# Escape from a one-dimensional Markov-chain hole: two derivations

A precursor molecule that enters a coated hole either reacts on the wall or finds its way out again. The probability that it gets out fixes how strongly the hole consumes precursor. For a one-dimensional chain of wall sites this probability has a closed form, derived below in two ways: from an equation for the escape probability at each depth, and from a sum over the number of wall visits.

## The model and its conventions

The hole is a row of nodes. Node 0 is the exterior, node 1 lies just inside the mouth, and node $N$ is the bottom, with $N\ge 2$. A molecule starts at node 1 and obeys these rules:

1. At each visit to a node from 1 to $N$, it reacts with probability $p$, where $0<p<1$. The start at node 1 counts as a visit, and so does each return to a node.
2. If it does not react at a node from 1 to $N-1$, it steps up or down with probability $1/2$ each.
3. If it does not react at node $N$, it steps to node $N-1$. This is the meaning of "reflecting bottom" here.
4. On reaching node 0 it has escaped and does not return.

The probability of surviving one visit is $s=1-p$. Define $q>0$ by

$$\cosh q=\frac{1}{1-p}=\frac1s .$$

The result to be derived is

$$\boxed{P_{\rm esc}=\frac{\cosh[(N-1)q]}{\cosh(Nq)}},\qquad S_{\rm eff}=1-P_{\rm esc}.$$

The effective sticking $S_{\rm eff}$ is the probability that a molecule which has entered node 1 reacts somewhere in the hole. Reaction and escape are the only two outcomes with nonzero probability, because the chance of being still unreacted inside after $t$ visits is at most $s^t$, which tends to zero.

The worked case is a model of a hole coated with HfO2 close to saturation. The coating enters through $p$ alone, with an assumed value $p$ = 0.00001 at every node, and the hole has an assumed number of nodes $N$ = 100. The numbers that follow are therefore results of this model.

## Route 1: an equation for each depth

### Step 1: condition on the next move

Let $E_n$ be the probability of escape for a molecule that has just arrived at node $n$. At the exterior, $E_0=1$. At a node inside the hole the molecule must first survive the visit, and then escape from the node it steps to. Hence

$$E_n=\frac{s}{2}\left(E_{n-1}+E_{n+1}\right),\qquad 1\le n\le N-1 .$$

At the bottom there is one possible step, so

$$E_N=s\,E_{N-1}.$$

These are $N$ equations for the $N$ unknowns $E_1,\dots,E_N$.

### Step 2: solve the interior equation

Multiply the interior equation by $2/s=2\cosh q$ and collect terms:

$$E_{n+1}-2\cosh q\;E_n+E_{n-1}=0 .$$

The trial solution $E_n=\lambda^n$ gives

$$\lambda^2-2\lambda\cosh q+1=0,\qquad \lambda=e^{q}\ \text{or}\ e^{-q}.$$

Since $q>0$, the two roots differ, and the general solution is a combination of $e^{qn}$ and $e^{-qn}$. It is convenient to measure distance from the bottom and write the same two-parameter family as

$$E_n=A\cosh[(N-n)q]+B\sinh[(N-n)q].$$

### Step 3: apply the bottom condition

At the bottom, $E_N=A$. One node above it,

$$E_{N-1}=A\cosh q+B\sinh q .$$

The bottom condition, multiplied by $\cosh q=1/s$, reads $E_N\cosh q=E_{N-1}$. Therefore

$$A\cosh q=A\cosh q+B\sinh q .$$

Because $\sinh q>0$, this requires $B=0$.

### Step 4: apply the condition at the mouth

From $E_0=1$ follows $A\cosh(Nq)=1$. The escape probability from any node is then

$$E_n=\frac{\cosh[(N-n)q]}{\cosh(Nq)} .$$

Setting $n=1$ gives the stated result. Both constants have been fixed without freedom, so the solution is unique.

### A check by hand

For $N=2$ the two equations are $E_1=\tfrac{s}{2}(1+E_2)$ and $E_2=sE_1$. Elimination of $E_2$ gives

$$E_1=\frac{s}{2-s^2}.$$

The closed form gives $\cosh q/\cosh 2q$. With $\cosh q=1/s$ and $\cosh 2q=2/s^2-1$, this is the same expression.

## Route 2: a sum over the number of visits

This route never writes an equation for $E_n$. It first lets the molecule walk without reacting, finds how many visits it makes before leaving, and then weights each number of visits by the chance of surviving them all.

### Step 1: separate motion from reaction

Let $\tau$ be the number of visits that a non-reacting molecule makes before it reaches node 0. Each visit is followed by one step, so $\tau$ is also the number of steps to the exit. A reacting molecule follows the same walk but must survive $\tau$ independent trials. Thus

$$P_{\rm esc}=\sum_{t=1}^{\infty}s^{t}\,P(\tau=t).$$

### Step 2: unfold the hole at its bottom

Place a mirror image of the hole below the bottom. The new row has nodes $j=0,1,\dots,2N$, and both ends are exits. A molecule on it steps up or down with probability $1/2$ at every node from 1 to $2N-1$.

Now identify node $j$ with node $2N-j$. At $j=N$, both neighbours fold onto node $N-1$, which reproduces the reflecting bottom. At every other inner node the folded steps are again up or down with equal probability. The folded walk is therefore the original one, and $\tau$ is the time at which the unfolded walk, started at $j=1$, reaches either end.

### Step 3: find the modes of the unfolded walk

The steps among the inner nodes form a symmetric matrix $M$ of size $2N-1$, with $1/2$ between neighbours and zero elsewhere. Let

$$\phi_k(j)=\sin(j\theta_k),\qquad \theta_k=\frac{k\pi}{2N},\qquad k=1,\dots,2N-1 .$$

The identity

$$\tfrac12\left[\sin((j-1)\theta_k)+\sin((j+1)\theta_k)\right]=\cos\theta_k\,\sin(j\theta_k)$$

together with $\phi_k(0)=\phi_k(2N)=0$ shows that $\phi_k$ is an eigenvector of $M$ with eigenvalue $\cos\theta_k$. The eigenvalues are distinct, so the eigenvectors are orthogonal. Their squared norm is

$$\sum_{j=1}^{2N-1}\sin^2(j\theta_k)=\frac12\sum_{j=0}^{2N-1}\left[1-\cos\frac{jk\pi}{N}\right]=N,$$

because the cosines sum to zero over the full set of $2N$ equally spaced phases. It follows that

$$(M^{t-1})_{1j}=\frac1N\sum_{k=1}^{2N-1}\sin\theta_k\,\sin(j\theta_k)\,\cos^{t-1}\theta_k .$$

For $t=1$ the power $\cos^{0}\theta_k$ is taken as 1.

### Step 4: obtain the distribution of visits

To exit at step $t$, the molecule must be at $j=1$ or $j=2N-1$ after $t-1$ steps and then step outward:

$$P(\tau=t)=\tfrac12\left[(M^{t-1})_{1,1}+(M^{t-1})_{1,2N-1}\right].$$

Since $\sin((2N-1)\theta_k)=\sin(k\pi-\theta_k)=(-1)^{k+1}\sin\theta_k$, the terms with even $k$ cancel and those with odd $k$ double. Relabel the odd modes by $k=2m-1$ and write $\alpha_m=(2m-1)\pi/(2N)$. Then

$$P(\tau=t)=\frac1N\sum_{m=1}^{N}\sin^2\alpha_m\,\cos^{t-1}\alpha_m .$$

For $N=2$ this gives $P(\tau=1)=1/2$, $P(\tau=2)=0$ and $P(\tau=3)=1/4$. Direct counting agrees: the molecule leaves at once with probability $1/2$, and otherwise goes to the bottom, returns, and tries again.

### Step 5: sum over all numbers of visits

Because $|s\cos\alpha_m|<1$, the sum over $t$ is a convergent geometric series for each mode:

$$P_{\rm esc}=\frac1N\sum_{m=1}^{N}\frac{s\,\sin^2\alpha_m}{1-s\cos\alpha_m}
=\frac1N\sum_{m=1}^{N}\frac{1-c_m^2}{x-c_m},$$

with $c_m=\cos\alpha_m$ and $x=1/s=\cosh q$. Split each term by

$$\frac{1-c_m^2}{x-c_m}=x+c_m-\frac{x^2-1}{x-c_m}.$$

The $c_m$ sum to zero, since $\alpha_{N+1-m}=\pi-\alpha_m$. This leaves

$$P_{\rm esc}=x-\frac{x^2-1}{N}\sum_{m=1}^{N}\frac{1}{x-c_m}.$$

### Step 6: evaluate the remaining sum

The Chebyshev polynomial $T_N$ has degree $N$ and satisfies $T_N(\cos\alpha)=\cos(N\alpha)$. Since $\cos(N\alpha_m)=0$, its $N$ zeros are the numbers $c_m$. The derivative of the logarithm of a polynomial is the sum of $1/(x-c_m)$ over its zeros. With $T_N(\cosh q)=\cosh(Nq)$ and $dx=\sinh q\,dq$,

$$\sum_{m=1}^{N}\frac1{x-c_m}=\frac{T_N'(x)}{T_N(x)}=\frac{1}{\sinh q}\frac{d}{dq}\ln\cosh(Nq)=\frac{N\tanh(Nq)}{\sinh q}.$$

Insert this, and use $x^2-1=\sinh^2q$:

$$P_{\rm esc}=\cosh q-\sinh q\,\tanh(Nq)
=\frac{\cosh q\cosh(Nq)-\sinh q\sinh(Nq)}{\cosh(Nq)} .$$

The numerator is $\cosh[(N-1)q]$, which gives the stated result again.

## The nearly saturated hole in numbers

For the assumed $p$ and $N$, the defining relation gives $q$ = 0.004472 and $Nq$ = 0.4472. The escape probability is 0.99813, and the effective sticking is 0.001867. On average, one molecule reacts for every 536 that enter.

Route 1 also gives the result for molecules placed deeper in the hole:

| Starting node | Escape probability | Reaction probability |
|---|---|---|
| 1 | 0.99813 | 0.001867 |
| 50 | 0.93049 | 0.06951 |
| 100 | 0.90771 | 0.09229 |

Route 2 explains why $S_{\rm eff}$ is larger than $p$. The last form of $P_{\rm esc}$ gives

$$S_{\rm eff}=\sinh q\,\tanh(Nq)-(\cosh q-1).$$

At fixed $N$, let $p\to0$. Since $\cosh q-1=p/(1-p)$, the ratio $q^2/p$ tends to 2. The first term divided by $p$ then tends to $2N$ and the second to 1, so

$$\frac{S_{\rm eff}}{p}\to 2N-1 .$$

This limit is the mean number of visits of a non-reacting molecule. To see this, average the identity

$$\frac{1-(1-p)^\tau}{p}=\sum_{i=0}^{\tau-1}(1-p)^i$$

over $\tau$. The left side averages to $S_{\rm eff}/p$, and the right side rises to $\tau$ as $p\to0$. The same identity shows that the right side is below $\tau$ whenever $p>0$ and $\tau>1$. Hence

$$S_{\rm eff}<(2N-1)\,p .$$

There is a second bound. At fixed $p$, $\tanh(Nq)$ grows with $N$ towards 1, so $S_{\rm eff}$ grows with depth towards

$$S_\infty=1-e^{-q}.$$

For the assumed $p$ this limit is 0.004462. Two further assumed depths show the passage from one bound to the other:

| $N$ | $Nq$ | $S_{\rm eff}$ | $(2N-1)p$ | $S_{\rm eff}/S_\infty$ |
|---|---|---|---|---|
| 10 | 0.0447 | 1.899 × 10⁻⁴ | 1.900 × 10⁻⁴ | 0.0426 |
| 100 | 0.447 | 0.001867 | 0.001990 | 0.418 |
| 1000 | 4.47 | 0.004461 | 0.01999 | 1.00 |

In the hole with $N$ = 100, multiplying $p$ by the mean number of visits overestimates the effective sticking by 6.6 percent. The excess arises because a molecule that reacts early does not make the later visits which the product counts.

The passage from one bound to the other is drawn here as $S_{\rm eff}$ against the number of nodes $N$, with $p$ = 0.00001 held fixed. In shallow holes the curve follows $(2N-1)p$; it bends away below both bounds near their crossing and levels off at $S_\infty$ in deep holes.

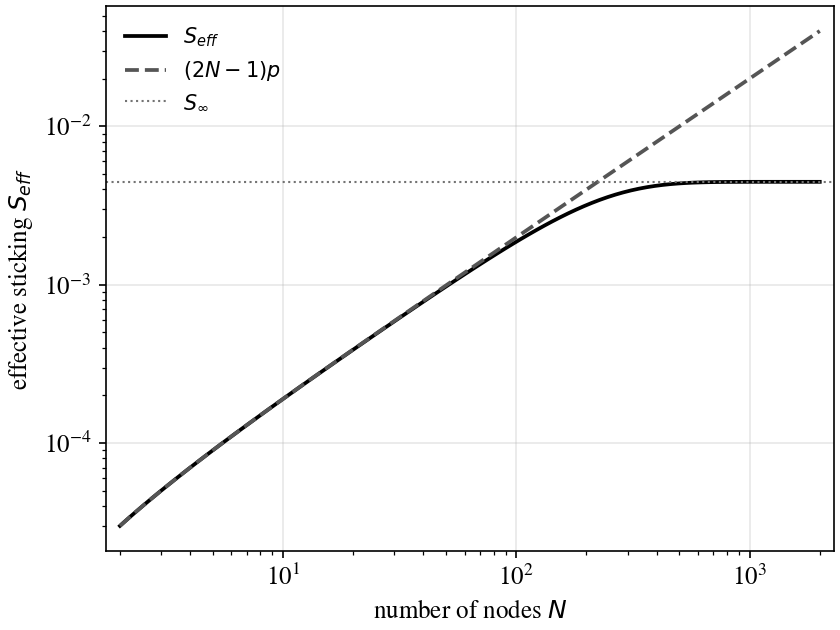

## What each route assumes

### Shared premises

Both routes describe one molecule at a time. The value of $p$ is the same at all nodes and stays fixed during the walk, so the coating is treated as uniformly close to saturation. Steps up and down are equally likely, each reaction trial is independent of the path so far, and a molecule that reaches the exterior does not re-enter.

Both also use the bottom rule stated at the start. A different rule changes the formula. Suppose an unreacted molecule at node $N$ steps up with probability $1/2$ and otherwise stays for another visit. Then $E_N=\tfrac{s}{2}(E_{N-1}+E_N)$, which is the interior equation with $E_{N+1}=E_N$. The solution must be symmetric about the point $N+\tfrac12$, and the escape probability becomes

$$\frac{\cosh[(N-\frac12)q]}{\cosh[(N+\frac12)q]} .$$

### Route 1

- **Markov property.** The chance of escape depends on the present node and not on how the molecule got there. This permits one unknown $E_n$ per node.
- **Constant coefficients.** Uniform $p$ and equal step probabilities turn the interior equation into one with exponential solutions. If $p$ varied with depth, the balance would still hold with $s$ replaced by $1-p_n$, but the solution in terms of a single $q$ would not follow.
- **Nonzero $p$.** The two exponential solutions are distinct because $q>0$.

### Route 2

- **Survival depends on the count alone.** The factor $s^t$ requires the same $p$ at every visit. If $p$ varied with depth, the number of visits would not suffice, and the nodes visited would have to be recorded too.
- **Mirror symmetry.** The unfolding requires that an unreacted molecule at the bottom steps to node $N-1$ with certainty.
- **Symmetric steps.** Equal step probabilities make $M$ symmetric and give the sine modes used in the sum.
- **Convergence.** The geometric series is summed for $s<1$, which is the condition $p>0$.